A five-atom model cluster, bound by a Gupta potential, relaxes by steepest descent: each step is a fixed $\eta$ times the force. Near the minimum every step multiplies each vibrational mode by its own ratio, and the ratio largest in size decides how fast the cluster converges, or whether it does. Since the ratio is linear in stiffness, only the first and last dotted lines need reading.

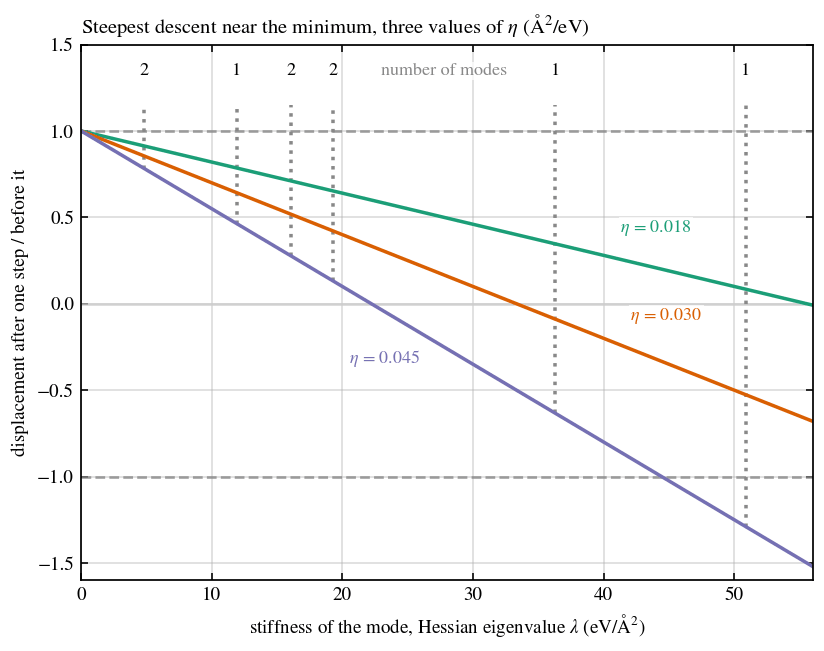

Read to about ±0.02:

| Line | Softest mode | Stiffest mode | Sum |
|---|---:|---:|---:|
| teal, $\eta=0.018$ | 0.91 | 0.08 | 0.99 |
| orange, $\eta=0.030$ | 0.85 | −0.53 | 0.32 |

The last column locates the best fixed $\eta$, which isn't drawn. There the two ratios are equal in size and opposite in sign, so their sum is zero. The sum is linear in $\eta$ and falls by 0.67 over 0.012 Å²/eV; another 0.32 takes about 0.006, giving $\eta\approx0.036$ Å²/eV.

At that optimum both modes keep about 0.83 of their displacement per step, the stiffest changing sides each time. A tenfold reduction takes about 12 steps. There is little room above: the stiffest ratio falls by 0.61 per 0.012 Å²/eV, reaching −1 at $\eta\approx0.039$ Å²/eV. Beyond that, as on the purple line, the stiffest mode grows at every step.

The calculation behind this took 0.03 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
